\section*{Bell--CHSH parameter of a Cooper-pair splitter from current cross-noise}

\textbf{Problem.} Two nanowire arms, $L$ and $R$, of an InAs-type model splitter meet a superconducting source of Al type. Each arm has two channels. Find the largest CHSH parameter obtainable from zero-frequency cross-noise, and its tunnel limit.

\textbf{Premises.} The temperature is zero. The source has electrochemical potential $0$ and both arms have $-eV$, with $e,V>0$ and $eV$ below the source gap. Electrons do not interact in the arms. Crossed Andreev reflection is the sole transfer process, and its amplitudes are independent of energy for $|E|<eV$. The assumed transmissions are $T_1=$ 0.02 and $T_2=$ 0.005; the given bias is $V=$ 0.02 mV. All numerical results belong to this model.

\subsection*{(a) Four-mode model}

Describe arm $R$ by electrons and arm $L$ by holes. For $-eV<E<eV$ the incoming hole modes are filled and the incoming electron modes are empty. Crossed Andreev reflection turns a hole in $L$ into an electron in $R$. In the channel basis that diagonalises this process, the outgoing state of one energy slice is
\begin{equation}
|\Phi\rangle=\prod_{i=1}^{2}\left(\sqrt{1-T_i}\,h_i^\dagger+\sqrt{T_i}\,e_i^\dagger\right)|0\rangle .
\end{equation}
Here $|0\rangle$ contains neither holes in $L$ nor electrons in $R$. Each transfer creates an electron in $R$ and a vacancy in the filled hole sea of $L$. This electron--hole pair is, in ordinary electron language, a split pair with one electron in each arm.

The component with one transfer has amplitudes $\sqrt{T_1(1-T_2)}$ and $\sqrt{T_2(1-T_1)}$ for pairs in channels 1 and 2, up to local phases. For normalised amplitudes $a_1,a_2$ the concurrence is $2|a_1a_2|$, so
\begin{equation}
C_{\rm pair}=\frac{2\sqrt{T_1(1-T_1)T_2(1-T_2)}}{T_1+T_2-2T_1T_2}.
\end{equation}

\subsection*{(b) Cross-noise}

Lossless analysers apply unitary matrices $U_R$ to the electrons and $U_L$ to the holes before channel-resolved detection. Let $r$ and $t$ be the hole-to-hole and hole-to-electron amplitude matrices. Wick's theorem gives the covariance of electron number in $R,i$ and hole number in $L,j$ as $-|(U_RXU_L^\dagger)_{ij}|^2$, where
\begin{equation}
X=tr^\dagger=\mathrm{diag}(m_1,m_2),\qquad m_i=\sqrt{T_i(1-T_i)} .
\end{equation}
An electron in $L$ is a missing hole, which reverses the sign. Count currents as $e$ times the electron flow away from the source, and define $S_{ij}=\int dt\,\langle\delta I_{R,i}(t)\,\delta I_{L,j}(0)\rangle$, without a prefactor 2. The energy window has width $2eV$, hence
\begin{equation}
S_{ij}=\frac{2e^3V}{h}\left|(U_RXU_L^\dagger)_{ij}\right|^2 .
\end{equation}
The sum over all four detector pairs is 6.10 × 10⁻³⁰ A$^2$\,s.

\subsection*{(c) Correlator and maximum}

Define
\begin{equation}
E=\frac{S_{11}+S_{22}-S_{12}-S_{21}}{S_{11}+S_{22}+S_{12}+S_{21}} .
\end{equation}
With $U_R^\dagger\sigma_zU_R=\mathbf a\cdot\boldsymbol\sigma$ and $U_L^\dagger\sigma_zU_L=\mathbf b\cdot\boldsymbol\sigma$, the traces give
\begin{equation}
E(\mathbf a,\mathbf b)=a_zb_z+C_N(a_xb_x+a_yb_y),\qquad
C_N=\frac{2m_1m_2}{m_1^2+m_2^2}.
\end{equation}
Thus $E=\mathbf a\cdot K\mathbf b$ with $K=\mathrm{diag}(C_N,C_N,1)$ and $0\le C_N\le1$.

The CHSH parameter is
\begin{equation}
B=E(\mathbf a,\mathbf b)+E(\mathbf a',\mathbf b)+E(\mathbf a,\mathbf b')-E(\mathbf a',\mathbf b').
\end{equation}
Write $\mathbf a+\mathbf a'=2\cos\varphi\,\mathbf c$ and $\mathbf a-\mathbf a'=2\sin\varphi\,\mathbf c'$, where $\mathbf c,\mathbf c'$ are orthonormal and $0\le\varphi\le\pi/2$. Maximising over $\mathbf b,\mathbf b'$ and then over $\varphi$ gives
\begin{equation}
B\le2\sqrt{|K\mathbf c|^2+|K\mathbf c'|^2}
=2\sqrt{1+2C_N^2-|K\mathbf n|^2},
\end{equation}
where $\mathbf n=\mathbf c\times\mathbf c'$. Since $|K\mathbf n|^2\ge C_N^2$,
\begin{equation}
B_{\max}=2\sqrt{1+C_N^2}.
\end{equation}
The bound is reached for $\mathbf b=\hat z$, $\mathbf b'=\hat x$, $\mathbf a=(\sin\varphi,0,\cos\varphi)$, $\mathbf a'=(-\sin\varphi,0,\cos\varphi)$ and $\tan\varphi=C_N$. Here $\varphi=$ 38.8 degrees. The four correlators, in the order of $B$, are 0.7795, 0.7795, 0.5034 and −0.5034.

\subsection*{(d) Tunnel limit and general statement}

Let $T_1,T_2\to0$ at fixed ratio. Both $C_N$ and $C_{\rm pair}$ tend to
\begin{equation}
C=\frac{2\sqrt{T_1T_2}}{T_1+T_2},\qquad B_{\max}\to2\sqrt{1+C^2}.
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Quantity inserted & Value & $2\sqrt{1+(\mathrm{value})^2}$\\ \hline
$C_N$, full cross-noise & 0.8036 & 2.566\\
$C_{\rm pair}$, one-pair state & 0.7963 & 2.557\\
$C$, tunnel limit & 0.8000 & 2.561
\end{tabular}
\end{center}

The first two rows differ because the denominator of $C_{\rm pair}$ exceeds that of $C_N$ by $(T_1-T_2)^2$. They coincide for $T_1=T_2$.

How do the cross-noise maximum and the value from the one-pair concurrence separate as the transmissions leave the tunnel limit? The plot shows $2\sqrt{1+C_N^2}$ and $2\sqrt{1+C_{\rm pair}^2}$ against $T_1$ at the fixed ratio $T_1/T_2=$ 4. From their common tunnel limit the one-pair value falls steadily, while the cross-noise maximum rises to a peak at $T_1=$ 0.8, where $m_1=m_2$, and then drops to 2 at $T_1=1$.

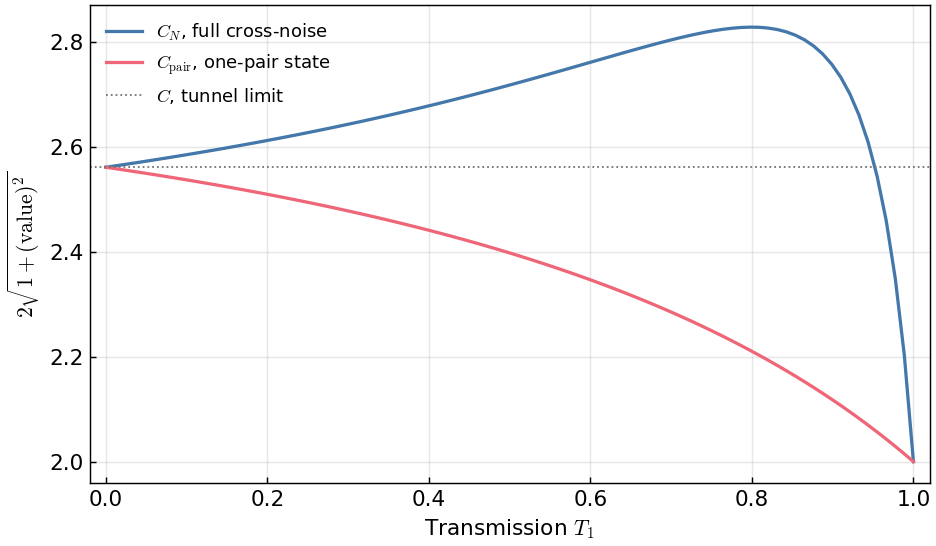

For a general $2\times2$ matrix $t$, let $T_1,T_2$ be the eigenvalues of $t^\dagger t$. Unitarity, $t^\dagger t+r^\dagger r=1$, permits the decompositions
\begin{equation}
t=W_R\,\mathrm{diag}(\sqrt{T_i})\,Q,\qquad
r=W_L\,\mathrm{diag}(\sqrt{1-T_i})\,Q,
\end{equation}
with unitary $W_R,W_L,Q$. Therefore $X=W_R\,\mathrm{diag}(m_i)\,W_L^\dagger$. The analysers absorb $W_R$ and $W_L$, so the diagonal model gives the same maximum as the general two-channel splitter under the stated premises.